# Solution key: spin-lattice relaxation of a metal line near the local field

## Question

A model metal line has an fcc lattice of identical spin-½ nuclei. The following parameters are assumed and independent of one another:

- nuclear gyromagnetic ratio $\gamma$ = 7 × 10⁷ rad s⁻¹ T⁻¹
- nearest-neighbour distance $d$ = 0.3 nm
- Fermi wavelength $\lambda_F$ = 0.8 nm
- high-field relaxation rate $R_\infty=1/T_1(\text{high field})$ = 0.5 s⁻¹ at the starting temperature

The line starts in a field $B$ = 0.1 mT at a lattice temperature of 20 K. One condition is then changed, with the other parameters held fixed:

1. $B$ is halved.
2. $\lambda_F$ is doubled.
3. $d$ is stretched uniformly by 5 %.
4. The lattice temperature is halved. Here $R_\infty$ follows the Korringa law.

(a) Derive the relaxation rate $R=1/T_1(B)$. (8 marks)

(b) Predict the sign of each change in $R$, and estimate or bound its size, by reasoning. (6 marks)

(c) Calculate each change. (6 marks)

**Premises.** The nuclei are coupled by the magnetic dipole interaction between nearest neighbours alone. They share one spin temperature throughout the relaxation, and spin energies are small compared with $k_BT$. Relaxation comes from the contact interaction with unpolarised, degenerate, non-interacting electrons on a spherical Fermi surface. The resulting fluctuating fields are isotropic, equally strong at all nuclei, and white over the nuclear frequencies.

## (a) The relaxation rate

**Energy.** Let $\mathcal H=\mathcal H_Z+\mathcal H_d$, with $\mathcal H_Z=-\hbar\gamma B\sum_i I_{iz}$ and dimensionless spin operators. With $\beta=1/(k_BT_s)$ for spin temperature $T_s$, the density matrix is proportional to $1-\beta\mathcal H$. Since $\mathrm{Tr}(\mathcal H_Z\mathcal H_d)=0$, the energy of $N$ spins is

$$U=-\beta\,\frac{N\gamma^2\hbar^2}{4}\,(B^2+B_L^2).$$

This defines the local field $B_L$ through the full dipolar Hamiltonian. For a pair whose axis is $z$,

$$\mathcal H_{ij}=\hbar\gamma b\,(I_{ix}I_{jx}+I_{iy}I_{jy}-2I_{iz}I_{jz}),\qquad b=\frac{\mu_0\hbar\gamma}{4\pi d^3}.$$

The mean square of $\mathcal H_{ij}$ over all spin states is $\tfrac38(\hbar\gamma b)^2$. There are 12 neighbours, hence 6 pairs per spin, so $B_L^2=6\cdot\tfrac38\,b^2/\tfrac14=9b^2$ and

$$B_L=\frac{3\mu_0\hbar\gamma}{4\pi d^3}.$$

**Relaxation of the two energies.** Let $\kappa$ be the correlation coefficient of the fluctuating fields at neighbouring nuclei. To second order in these fields, an operator $Q$ of a pair relaxes at a rate set by

$$\Gamma Q=\lambda\sum_{a=x,y,z}\Big([I_{ia},[I_{ia},Q]]+[I_{ja},[I_{ja},Q]]+2\kappa\,[I_{ia},[I_{ja},Q]]\Big),$$

where $\lambda$ measures the noise strength.

- For a single-spin component, $\Gamma Q=2\lambda Q$. The cross term vanishes, so $R_\infty=2\lambda$.
- For $Q=\mathcal H_{ij}$, the two self terms give $4\lambda Q$. With $F=I_i+I_j$, a second-rank operator obeys $\sum_a[F_a,[F_a,Q]]=6Q$. The cross sum $\sum_a[I_{ia},[I_{ja},Q]]$ is therefore $(6-4)Q/2=Q$, and $\Gamma Q=(4+2\kappa)\lambda Q$.

Dipolar energy thus relaxes $\alpha=2+\kappa$ times as fast as Zeeman energy. Uncorrelated fields give $\alpha=2$, and fully correlated fields give $\alpha=3$.

**Common temperature.** The state at the lattice value $\beta_L$ is stationary, so the departure $\beta-\beta_L$ relaxes. The energy balance at fixed $B$ is

$$(B^2+B_L^2)\,\dot\beta=-R_\infty\,(B^2+\alpha B_L^2)\,(\beta-\beta_L),$$

which gives

$$\boxed{R=R_\infty\,\frac{B^2+\alpha B_L^2}{B^2+B_L^2}}$$

**Correlation from the electrons.** Scattering from $\mathbf k$ to $\mathbf k'$ acts on two nuclei separated by $\mathbf d$ with relative phase $e^{i(\mathbf k-\mathbf k')\cdot\mathbf d}$. Both wave vectors lie on the Fermi sphere. Averaging over their directions independently gives

$$\kappa=\left(\frac{\sin p}{p}\right)^2,\qquad p=k_Fd=\frac{2\pi d}{\lambda_F}.$$

## (b) Prediction by reasoning

Let $w=B_L^2/(B^2+B_L^2)$ be the dipolar share of the spin heat capacity. Then

$$\frac{R}{R_\infty}=f=1+(1+\kappa)\,w.$$

At the start, $B_L$ = 0.0820 mT, $w$ = 0.402, $\kappa$ = 0.0901 and $f$ = 1.44.

**Change 1: $R$ rises.** A lower field gives the faster-relaxing dipolar energy a larger share $w$. Since $w$ stays below 1, $f$ stays below $\alpha$. The rise is therefore less than 45.3 %.

**Change 2: $R$ rises.** For $0<p<\pi$, $\sin p/p$ is positive and falls with $p$, because the derivative of $p\cos p-\sin p$ is $-p\sin p<0$. The starting value $p$ = 2.36 lies in this range. A longer Fermi wavelength lowers $p$ and raises $\kappa$, while $w$ is unchanged. Since $\kappa$ stays below 1, the rise is less than 25.4 %.

**Change 3: $R$ falls.** Stretching lowers $B_L$ as $d^{-3}$ and so lowers $w$. It also raises $p$, which lowers $\kappa$. Both effects have the same sign. For a small relative stretch $\epsilon$,

$$\delta f=\epsilon\,\big[-6(1+\kappa)\,w(1-w)+2\kappa w\,(p\cot p-1)\big].$$

This first-order estimate gives a fall in $R$ of 6.31 %.

**Change 4: $R$ is halved.** The Korringa law for degenerate electrons makes $R_\infty$ proportional to the lattice temperature. Neither $B_L$ nor $\kappa$ contains that temperature in this model, so $f$ is unchanged.

## (c) Calculation

Each row uses the boxed result with the changed parameter inserted.

| Case | $w$ | $\kappa$ | $f$ | $R$ / s⁻¹ | $T_1$ / s | Change in $R$ |
|---|---|---|---|---|---|---|
| Start | 0.402 | 0.0901 | 1.44 | 0.719 | 1.39 | – |
| 1. $B$ halved | 0.729 | 0.0901 | 1.79 | 0.897 | 1.11 | +24.8 % |
| 2. $\lambda_F$ doubled | 0.402 | 0.615 | 1.65 | 0.825 | 1.21 | +14.7 % |
| 3. $d$ stretched | 0.334 | 0.0626 | 1.36 | 0.678 | 1.48 | −5.79 % |
| 4. Temperature halved | 0.402 | 0.0901 | 1.44 | 0.360 | 2.78 | −50.0 % |

All four signs agree with part (b), and changes 1 and 2 stay below their bounds.

$B$ is varied in the plot of $R$, with $\gamma$ fixed and with $d$ = 0.3 nm, $\lambda_F$ = 0.8 nm and $R_\infty$ = 0.5 s⁻¹ except where a curve carries one of changes 2 to 4. Change 1 is a move up the starting curve between the two marked fields. Doubling $\lambda_F$ raises the curve most at low field, stretching $d$ lowers it slightly, and halving the temperature halves it at every field.

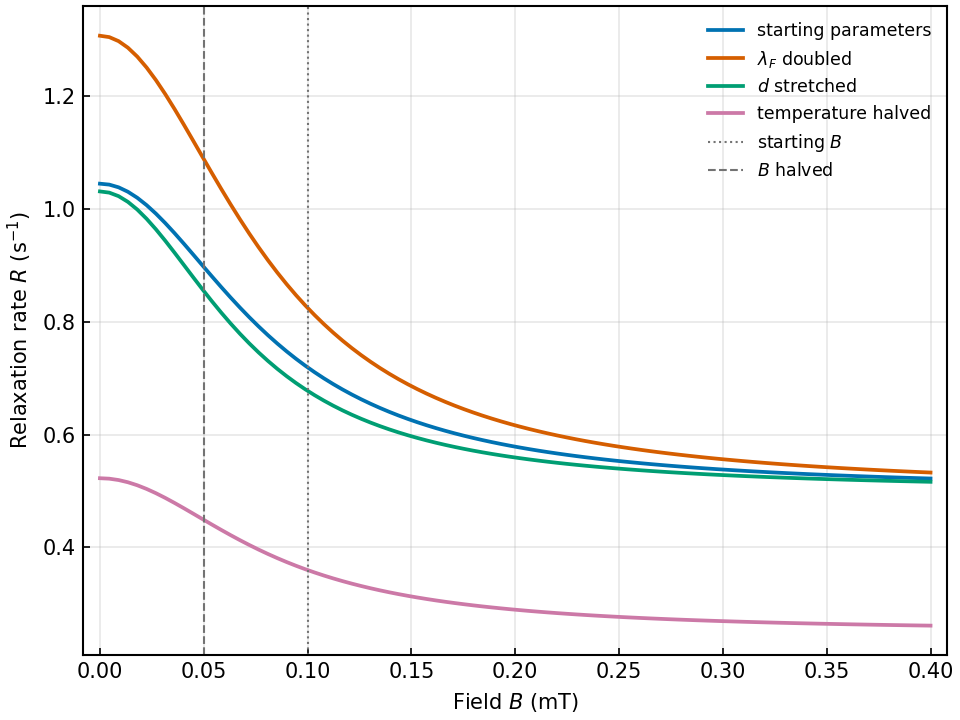

In change 3, the weaker local field alone, with $\kappa$ frozen, would lower $R$ by 5.15 %. The loss of correlation supplies the remainder of the fall. The full fall is smaller than the first-order estimate.

**Marking.** In part (a), award 2 marks each for the energy with $B_L$, the factor $\alpha$, the common-temperature balance, and $\kappa$. In part (b), award 1 mark for each correct sign with its reason, and 2 marks for the bounds and the estimate. In part (c), award 1 mark for the starting rate, 1 mark for each changed rate, and 1 mark for the comparison with part (b).